Appendix: Recoil density in a one-mode collision cascade

Premises

An atom of energy E slows down in an infinite random medium of like atoms. Collisions are binary and elastic, struck atoms are initially at rest, and there is no binding or electronic loss. The cross section for an energy transfer T is

dσ = C E^(−m) T^(−1−m) dT, 0 < T ≤ E,

with constant C and m < 1. Let F(E)dE₀ be the mean number of recoils, of all generations, set in motion with energy between E₀ and E₀ + dE₀. The primary is not counted, and F = 0 for E < E₀. A collision creates one recoil and replaces the cascade by two, of energies E − T and T. For E > E₀ the balance is

∫ [F(E) − F(E−T) − F(T)] dσ = C E^(−m) E₀^(−1−m). (1)

The bracket is of order T at small T, so the integral converges.

One-mode model

Take m = −1, which makes all transfers equally probable. Dividing (1) by CE gives

E F(E) − 2∫_{E₀}^{E} F(E′) dE′ = 1.

Hence F → 1/E₀ as E approaches E₀ from above, and differentiation gives E dF/dE = F. The solution, for every E > E₀, is

F = E/E₀². (2)

General exponent

Put x = T/E, u = ln(E/E₀) and F = f(u)/E₀. By (1), the Laplace transform g(s) = ∫₀^∞ e^(−su) f(u) du obeys, for Re s > 1,

g(s) ∫₀¹ x^(−1−m) [1 − (1−x)^s − x^s] dx = 1/(s−m).

Evaluation with beta functions gives g = 1/[sΦ(s)], where

Φ(s) = ∫₀¹ x^(−1−m) [1 − (1−x)^(s−1)] dx = [Γ(1−m)Γ(s)/Γ(s−m) − 1]/m.

Each simple pole s of g contributes a mode proportional to (E/E₀)^s. For m = −1, g = 1/(s−1): a single mode, which is (2).

For any m < 1, Φ(1) = 0, while the integral shows that Re Φ > 0 elsewhere in Re s ≥ 1. The rightmost pole is therefore s = 1, with residue G = 1/Φ′(1). Expanding the logarithm,

1/G = −∫₀¹ x^(−1−m) ln(1−x) dx = Σ_{k≥1} 1/[k(k−m)].

With ψ the digamma function, it follows that for E₀ ≪ E

F ≈ G E/E₀², G = m/[ψ(1) − ψ(1−m)]. (3)

The sum telescopes to 1 at m = −1 and gives G = 6/π² at m = 0. Every term grows with m, so G decreases. For 0 ≤ m < 1 the leading mode thus has the energy dependence of (2), with a smaller coefficient.

Equation (3) makes the coefficient G a function of m alone, plotted here with points at the exponents used in the example below. It falls from the one-mode value 1 at m = −1 through 0.608 at m = 0, and tends to zero as m approaches 1, where the first term of the sum, 1/(1−m), diverges.

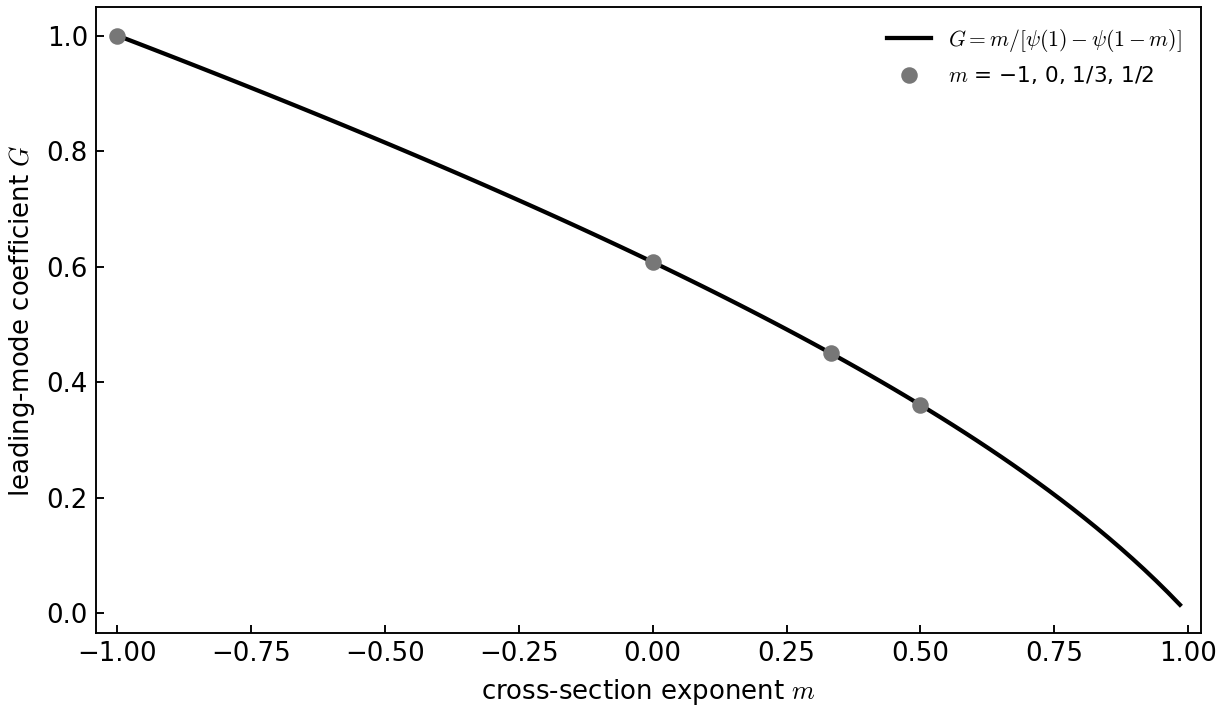

A 10 keV Ge cascade

Model a Ge primary of E = 10 keV in germanium by these premises, with the assumed exponents below. Between E₁ = 20 eV and E₂ = 100 eV the leading mode gives N = GE(1/E₁ − 1/E₂) recoils. The model values are:

m | G | F at E₀ = E₁ (1/eV) | N
−1 | 1 | 25 | 400
0 | 0.608 | 15.2 | 243
1/3 | 0.450 | 11.2 | 180
1/2 | 0.361 | 9.02 | 144

The first row is the full solution. At m = 0 there are further modes, since Φ = ψ(s) − ψ(1). Its zeros are real, because Im ψ has the sign of Im s. As ψ increases between its poles and g is regular at s = 0, the next pole is the zero in −1 < s < 0, s₁ = −0.567. The ratio of this mode to the leading one is

π² (E/E₀)^(s₁−1)/[6 s₁ ψ′(s₁)],

which equals −2.3 × 10⁻⁴ at E₀ = E₂ and falls in magnitude toward lower E₀.